A donor atom in a semiconductor holds one electron, much as a proton does in hydrogen, and we let a second electron settle on it. The model is the simplest one: one isotropic effective mass, one dielectric constant, an isolated donor. Lengths are in effective Bohr radii $a^*$, energies in effective rydbergs Ry*. We use trial functions with one electron in the donor's own orbital $e^{-r}$ and the other in a wider one, $e^{-br}$. From the two curves here, I want you to find the energy of a third state that nobody has drawn.

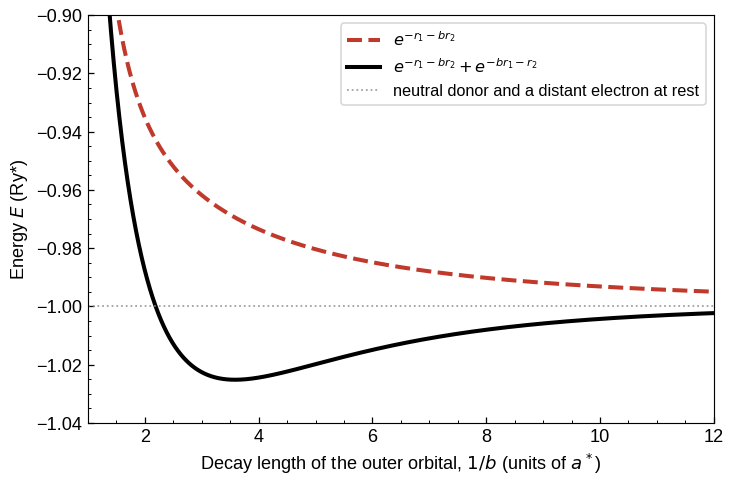

Start with the dashed red curve. Electron 1 is inside, electron 2 is outside, and we have said which is which. The solid black curve adds the same function with the electrons swapped. That sum is symmetric, so it goes with opposite spins, the singlet. It dips below the dotted line, and there the second electron is bound.

The missing state is the difference, $e^{-r_1-br_2}-e^{-br_1-r_2}$. It is antisymmetric in space, so it belongs to the triplet. What is its energy?

Call the red function $f$ and its swapped partner $\tilde f$. Then

$$f=\tfrac12(f+\tilde f)+\tfrac12(f-\tilde f).$$

So red is a mixture: part singlet-type, part triplet-type. The Hamiltonian treats the electrons alike, so it has no cross term between the two parts. The red energy is therefore a weighted average of the black energy and the one we're looking for.

The weights come from the overlap of the inner and outer orbitals. Its square, for normalised orbitals, is

$$w=\frac{64\,b^3}{(1+b)^6},$$

and the weights are $(1+w)/2$ for the symmetric part and $(1-w)/2$ for the antisymmetric part.

Now think of a seesaw. Red is the pivot, black sits below it with the larger weight, and the triplet sits above it with the smaller weight. To balance, the lighter one must sit farther away:

$$E_{\text{triplet}}-E_{\text{red}}=\frac{1+w}{1-w}\,\bigl(E_{\text{red}}-E_{\text{black}}\bigr).$$

Go to 4 on the horizontal axis. There $b=1/4$, which gives $w\approx0.26$ and a lever ratio of $1.26/0.74\approx1.7$. Read the vertical gap from black up to red. Multiply it by 1.7, and go up by that much from red.

Where are you? You should have left the picture: the triplet lies just above the top edge of the frame, near $-0.89$ Ry*. The state we left out is farther from red than the state we drew.

Now do it at 8. The orbitals overlap less, $w\approx0.06$, and the ratio is only about 1.13. Take the gap there, stretch it slightly, and step up from red. This time you land inside the frame, near $-0.97$. Put a finger on that spot: red now runs almost midway between your finger and the black curve.

Compare the full singlet–triplet distance at the two places. From 4 to 8 it shrinks to roughly a quarter, and so does $w$. The splitting follows the squared overlap closely here, because exchanging the electrons matters only as far as their orbitals share the same space.

One difference in what the two results are worth. These are variational energies, so each is an upper bound on the lowest energy for its own symmetry. Black below the dotted line proves that the singlet is bound in this model. Your triplet points above the line tell you about this trial function; another triplet function could lie lower.

Before we go on, try 6. Work out $w$, read one gap, and mark the third point. With three points you can sketch the missing curve yourself.